# The braid group and the statistics angle in two dimensions

## 1. Premises and conventions

- **P1.** $N\ge 2$ identical particles move on $M$, which is $\mathbb R^d$ with $d\ge2$ or the sphere $S^2$. They have hard cores: no two occupy the same point.
- **P2.** Configurations that differ by a relabelling are the same configuration.
- **P3.** Each configuration carries a single quantum state, defined up to a phase.
- **P4.** Transport round a closed path multiplies the state by a statistical factor $\chi$, with $|\chi|=1$, that is unchanged by continuous deformation of the path. Phases due to one-body fields, such as a magnetic field or a spin coupled to curvature, are separate factors. They are absent unless stated.

By P1 and P2 the labelled and unlabelled configuration spaces are

$$F_N=\{(\mathbf r_1,\dots,\mathbf r_N)\in M^N:\ \mathbf r_a\ne\mathbf r_b\ \text{for}\ a\ne b\},\qquad C_N=F_N/S_N,$$

where $S_N$ is the permutation group. A loop in $C_N$ may end with the particles permuted. Loops from a fixed base point, taken up to deformation, form the fundamental group $\pi_1(C_N)$. Products are read from left to right in time order. Angles and areas are positive counterclockwise.

Successive transports multiply their factors, so

$$\chi(gg')=\chi(g)\chi(g'),\qquad g,g'\in\pi_1(C_N).$$

A statistics is therefore a one-dimensional unitary representation of $\pi_1(C_N)$. We find the group first and its representations second.

## 2. Three or more dimensions

The coincidence set $\mathbf r_a=\mathbf r_b$ has codimension $d$ in $\mathbb R^{dN}$. Any loop in $F_N$ bounds a disc in $\mathbb R^{dN}$. By the transversality theorem, a disc can be displaced off a set of codimension greater than 2 while its boundary stays fixed. For $d\ge3$ the loop thus contracts within $F_N$, and $F_N$ is simply connected.

By P1 no permutation other than the identity fixes a point of $F_N$, so $F_N\to C_N$ is a covering with group $S_N$. The group of a simply connected covering is the fundamental group of the base:

$$\pi_1(C_N)=S_N\qquad(d\ge3).\tag{1}$$

For $d=2$ the coincidence set has codimension 2. A generic disc can meet it at isolated points, and the argument does not apply.

## 3. The plane: generators and relations

Write the positions as $\eta_a=x_a+iy_a$. Order the particles by $x$, and those with equal $x$ by $y$. Each pattern of equalities among the $x_a$ then defines a convex cell of $C_N$, whose codimension is the number of equalities.

**Codimension 0.** The cell $x_1<\dots<x_N$, with arbitrary $y_a$, is convex, so a loop that stays inside it is contractible. Take the base point in this cell, with all particles on the real axis.

**Codimension 1.** On wall $i$ the particles at places $i$ and $i+1$ have the same $x$. By P1 their heights $y$ differ. In one direction of crossing, the particle coming from the left passes below the other. This is the counterclockwise exchange $s_i$. The opposite crossing is $s_i^{-1}$. A generic loop crosses finitely many walls and misses the cells of higher codimension. Hence every element of $\pi_1(C_N)$ is a word in $s_1,\dots,s_{N-1}$ and their inverses.

**Codimension 2.** A generic deformation of a loop is a two-parameter family of configurations. It meets cells of codimension 2 at isolated points and misses those of higher codimension. The word can change in three ways.

1. The loop becomes tangent to a wall. A pair $s_is_i^{-1}$ or $s_i^{-1}s_i$ appears or disappears, which gives no relation.

2. Two disjoint pairs reach equal $x$ at the same moment. Their crossings change order:

$$s_is_j=s_js_i,\qquad |i-j|\ge2.\tag{2}$$

3. Three particles share the same $x$, at three different heights. A small circle round this cell crosses six walls. Start where the lowest particle is on the left and the highest on the right. Either half of the circle reverses the order of the three by three crossings. Each crossing is counterclockwise, because the lower particle comes from the left. One half begins with the left pair and the other with the right pair. The halves deform into each other through the cell, so

$$s_is_{i+1}s_i=s_{i+1}s_is_{i+1}.\tag{3}$$

Another starting point on the circle gives a conjugate of the same relation.

These cases exhaust the changes of the word. The fundamental group is therefore the group with generators $s_i$ and relations (2) and (3), which is Artin's braid group:

$$\pi_1(C_N)=B_N\qquad(d=2).\tag{4}$$

## 4. One-dimensional representations

**A single angle.** Put $\chi(s_i)=e^{i\theta_i}$. Phases commute, so (2) imposes nothing. Relation (3) gives

$$e^{i(2\theta_i+\theta_{i+1})}=e^{i(\theta_i+2\theta_{i+1})}\quad\Longrightarrow\quad e^{i\theta_i}=e^{i\theta_{i+1}}.$$

Induction on $i$ makes all the phases equal; for $N=2$ there is one generator to begin with. Thus

$$\chi(s_i)=e^{i\theta},\qquad i=1,\dots,N-1.\tag{5}$$

This defines the statistics angle $\theta$ modulo $2\pi$.

**Every angle occurs.** Let $w(g)$ be the sum of the exponents in a word for $g$. Both sides of (2) have $w=2$, both sides of (3) have $w=3$, and a cancelling pair has $w=0$. So $w$ depends on the braid and not on the word chosen, and it adds under products. It follows that

$$\chi_\theta(g)=e^{i\theta w(g)}\tag{6}$$

is a representation for every real $\theta$. By (5) there are no others. Since $w(s_i^n)=n$, no nonzero power of an exchange is contractible. One particle circling another counterclockwise is the braid $s_i^2$ and gives $e^{2i\theta}$.

**The exponent sum as an integral.** Consider the one-form

$$\omega=\sum_{a<b}d\arg(\eta_a-\eta_b).$$

It is closed on $F_N$. Swapping two labels shifts an argument by the constant $\pi$, so $\omega$ is also a closed form on $C_N$, and its loop integrals are invariant under deformation.

Realise $s_i$ as a rigid half turn of two neighbours about their midpoint. The pair contributes $\pi$. For any third particle, the two half circles join into one full circle that does not enclose it, so their contributions sum to zero. Each generator thus gives $\pi$, and

$$\oint_g\omega=\pi\,w(g).\tag{7}$$

The flat connection $(\theta/\pi)\,\omega$ therefore produces the phase factor (6).

**Comparison with $d\ge3$.** The adjacent transpositions generate $S_N$ and obey (2) and (3), so (5) holds for them too. They also obey $s_i^2=1$, which gives $e^{2i\theta}=1$. This leaves bosons, $\theta=0$, and fermions, $\theta=\pi$. In the plane, particles with other angles are called anyons, and those with $\theta=\pm\pi/2$ are called semions.

The reflection $y\to-y$ sends $s_i$ to $s_i^{-1}$, hence $\theta$ to $-\theta$. The sign of a semion's angle is thus tied to the orientation convention.

## 5. The sphere

Stereographic projection identifies $S^2$ with the plane plus a point at infinity. Configurations with a particle at that point form a connected set of codimension 2. A generic loop misses this set, so the $s_i$ still generate the group. A generic deformation can cross it at isolated points. Because the set is connected, this adds one relation: a small loop round it is contractible.

In the plane, that small loop is a large circle on which one particle goes round all the others. Let the leftmost particle pass below the other $N-1$ and return above them. Every crossing is counterclockwise, so the new relation is

$$s_1s_2\cdots s_{N-1}\,s_{N-1}\cdots s_2s_1=1.\tag{8}$$

The braid group of the sphere is $B_N$ with (8) imposed. The word has $w=2(N-1)$, so (6) is a representation of this group if and only if

$$e^{2i(N-1)\theta}=1,\qquad\text{that is,}\qquad\theta=\frac{\pi k}{N-1},\quad k=0,1,\dots,2N-3.\tag{9}$$

Bosons and fermions satisfy (9) for every $N$, and for $N=2$ they are the two solutions. For semions the left side is $(-1)^{N-1}$, so $N$ must be odd.

**One-body flux.** Equation (9) assumes spinless particles that feel no field. Now let each particle acquire, in addition, a phase equal to the flux of a smooth one-body curvature through its loop, with total flux $\Phi$ over the sphere. As the large circle shrinks onto the point at infinity, it encloses all of $\Phi$, while its total phase factor must tend to 1. Hence

$$e^{i[2(N-1)\theta+\Phi]}=1.\tag{10}$$

Define a spin $\sigma$ as the coupling that gives a loop the phase $\sigma$ times the enclosed integral of the Gaussian curvature. By the Gauss–Bonnet theorem it contributes $4\pi\sigma$ to $\Phi$. Condition (10) reduces to (9) when $\Phi$ is a multiple of $2\pi$.

## 6. The angle of Laughlin quasiholes

Topology leaves $\theta$ free in the plane, so its value must come from the many-body state.

**L1.** $N_b$ bosons at $z_j=x_j+iy_j$ occupy the lowest Landau level, with magnetic length $\ell$. The field is oriented so that the orbitals are holomorphic functions times a Gaussian. With $N$ quasiholes pinned at $\eta_a$ and $m$ a positive even integer, the state is

$$\Psi=\prod_{a,j}(z_j-\eta_a)\prod_{j<k}(z_j-z_k)^m\,\exp\Big(-\sum_j\frac{|z_j|^2}{4\ell^2}\Big).\tag{11}$$

**L2.** For given pin positions this state is nondegenerate and separated from the others by a gap. The pins move adiabatically, and the dynamical phase is subtracted.

**Berry connection.** $\Psi$ is symmetric in the $\eta_a$, so it returns to itself after any loop in $C_N$. By the adiabatic theorem the phase acquired is $\gamma=\oint\mathcal A$, where $\mathcal A=i\langle\psi|d\psi\rangle$, $\psi=\Psi/\sqrt Z$ and $Z=\langle\Psi|\Psi\rangle$.

Since $\Psi$ is holomorphic in the $\eta_a$, we have $\langle\Psi|d\Psi\rangle=\sum_a(\partial Z/\partial\eta_a)\,d\eta_a$. The normalisation adds $-\tfrac12\,d\ln Z$ to $\langle\Psi|d\Psi\rangle/Z$, which cancels its real part. Therefore

$$\mathcal A=-\operatorname{Im}\sum_a\frac{\partial\ln Z}{\partial\eta_a}\,d\eta_a.\tag{12}$$

**The norm as a partition function.** Write $|\Psi|^2=e^{-U}$, with

$$U=-2m\sum_{j<k}\ln|z_j-z_k|-2\sum_{a,j}\ln|z_j-\eta_a|+\sum_j\frac{|z_j|^2}{2\ell^2}.$$

This is the energy of a two-dimensional Coulomb plasma with pair energy $-2mqq'\ln r$ and one-body energy $q|z|^2/2\ell^2$. The bosons have $q=1$ and the quasiholes $q=1/m$. Poisson's equation for this pair energy is $\nabla^2V=-4\pi m\rho$. The one-body potential has $\nabla^2V=2/\ell^2$, so it comes from a uniform background of charge density $-1/(2\pi m\ell^2)$.

Two terms of the full plasma energy are missing from $U$: the energy of the quasiholes with each other, and their energy in the background. Restoring them gives the full partition function

$$Z_{\rm pl}=Z\,\prod_{a<b}|\eta_a-\eta_b|^{2/m}\,\exp\Big(-\sum_a\frac{|\eta_a|^2}{2m\ell^2}\Big).$$

**L3.** The plasma screens. It is locally neutral, and $Z_{\rm pl}$ is independent of the $\eta_a$ as long as the quasiholes stay many screening lengths from each other and from the edge. All paths are taken in this range, so the quasiholes obey P1.

Neutrality fixes the boson density at $n=1/(2\pi m\ell^2)$, which is filling $\nu=1/m$, and makes each quasihole displace $1/m$ of a boson. Constancy of $Z_{\rm pl}$ gives

$$\ln Z=\text{const}-\frac2m\sum_{a<b}\ln|\eta_a-\eta_b|+\sum_a\frac{|\eta_a|^2}{2m\ell^2}.\tag{13}$$

**The phase.** Differentiate (13), treating $\eta_a$ and $\bar\eta_a$ as independent:

$$\frac{\partial\ln Z}{\partial\eta_a}=-\frac1m\sum_{b\ne a}\frac1{\eta_a-\eta_b}+\frac{\bar\eta_a}{2m\ell^2}.$$

Insert this in (12). The two terms of each pair combine into $\operatorname{Im}d\ln(\eta_a-\eta_b)=d\arg(\eta_a-\eta_b)$, and $\operatorname{Im}(\bar\eta\,d\eta)=x\,dy-y\,dx$. Thus

$$\mathcal A=\frac{\omega}{m}-\frac1{2m\ell^2}\sum_a(x_a\,dy_a-y_a\,dx_a).$$

The quasihole paths join into closed curves. Let $S$ be the total signed area that these enclose. Green's theorem and (7) give

$$\gamma=\frac{\pi}{m}\,w-\frac{S}{m\ell^2}.\tag{14}$$

The second term is a one-body phase, equal to $-2\pi nS$. The first is invariant under deformation and has the form (6), with

$$\theta=\frac\pi m.\tag{15}$$

The quasiholes of the $\nu=1/2$ state are semions.

**Consistency on the sphere.** With $N_\phi$ flux quanta through the sphere, the lowest Landau level consists of polynomials of degree at most $N_\phi$ in the stereographic coordinate. Keep the polynomial in (11) and replace the Gaussian by $\prod_j(1+|z_j|^2)^{-N_\phi/2}$. With no quasihole at infinity, the degree in each $z_j$ fixes

$$N_\phi=m(N_b-1)+N.$$

At large $|\eta_1|$ the norm grows as $|\eta_1|^{2N_b}$. By (12) and Stokes' theorem, the total Berry flux seen by one quasihole is then $-2\pi N_b$. Assume screening here too, so that each of the other $N-1$ quasiholes carries the localised flux $2\theta=2\pi/m$. The smooth remainder is

$$\Phi=-2\pi N_b-\frac{2\pi(N-1)}m=-\frac{2\pi N_\phi}{m}-\frac{2\pi(m-1)}m.\tag{16}$$

The first term on the right is the area phase of (14) for the whole sphere, whose area is $2\pi\ell^2N_\phi$. The second is independent of the field and equals $4\pi\sigma$ with $\sigma=-(m-1)/2m$.

For $m=2$ this gives $\sigma=-1/4$ and $\Phi=-\pi(N_\phi+1)$, and $N_\phi$ has the parity of $N$. Hence $e^{i\Phi}=(-1)^{N-1}$, and (10) holds for every $N$. An even number of Laughlin semions exists on the sphere because they carry this one-body flux, which (9) excludes by premise.

## 7. Numerical illustration: semions of Rb atoms in an optical lattice

Take a model gas of bosonic Rb atoms in one internal state, in a square optical lattice with a synthetic magnetic field. The assumed parameters are a lattice spacing $a_L$ = 400 nm, a flux of $f$ = 0.1 quanta per plaquette, and $N_b$ = 100 atoms. Assume that the gas is described by the continuum state (11) with $m=2$ and $N=2$, and that L2 and L3 hold on the paths below. The results are those of this model.

Equating the flux per plaquette in the lattice and in the continuum gives $a_L^2/\ell^2=2\pi f$. Then $\ell$ = 505 nm, and there are $na_L^2=f/m$ = 0.050 atoms per site. The droplet has area $(N_b+N/m)/n$, so its radius is $\ell\sqrt{2(mN_b+N)}$ = 10.1 µm.

Move the quasiholes on a circle about the centre of the droplet, with an assumed radius $R$ of 6 lattice spacings, or 2.40 µm. Compare three counterclockwise runs.

- **A.** One quasihole goes once round the circle. The other rests outside, at $2R$ from the centre.
- **B.** The two sit at opposite ends of a diameter, and each makes a half turn.
- **C.** One goes once round the circle. The other rests at the centre.

In these runs the quasiholes stay at least 4.76 magnetic lengths from each other and 10.6 from the edge. Each run encloses $S=\pi R^2$, for which $nS$ = 5.65 atoms. The area phase is therefore common to all three, and (14) gives:

| Run | Braid | $w$ | $\gamma$ (rad) | $\gamma-\gamma_A$ (rad) |
|---|---|---|---|---|
| A | identity | 0 | -35.53 | 0 |
| B | $s_1$ | 1 | -33.96 | 1.571 |
| C | $s_1^2$ | 2 | -32.39 | 3.142 |

The subtraction requires equal areas. By (14), performing run B at radius $\sqrt{R^2+\ell^2}$, which is larger by 52.5 nm, would add an area phase $-\pi/m$ and cancel the statistical phase. At equal areas the exchange gives $e^{i(\gamma_B-\gamma_A)}=i$ and the full encirclement gives $e^{i(\gamma_C-\gamma_A)}=-1$, so that $\theta=\pi/2$ = 1.571 rad.

The plot below shows the phase (14) of the three runs against the radius of the circle, for $m=2$ and $\ell$ = 505 nm. The area phase makes all three curves fall together, and at any common radius neighbouring curves lie $\theta=\pi/2$ apart. Run B at $\sqrt{R^2+\ell^2}$ has the same phase as run A at $R$ = 2.40 µm, so a mismatch of only 2.2% in radius hides the exchange phase.

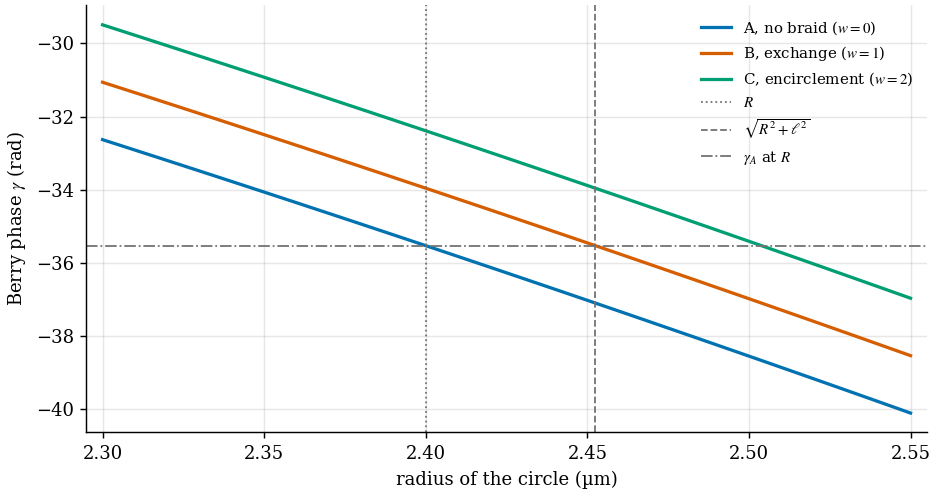

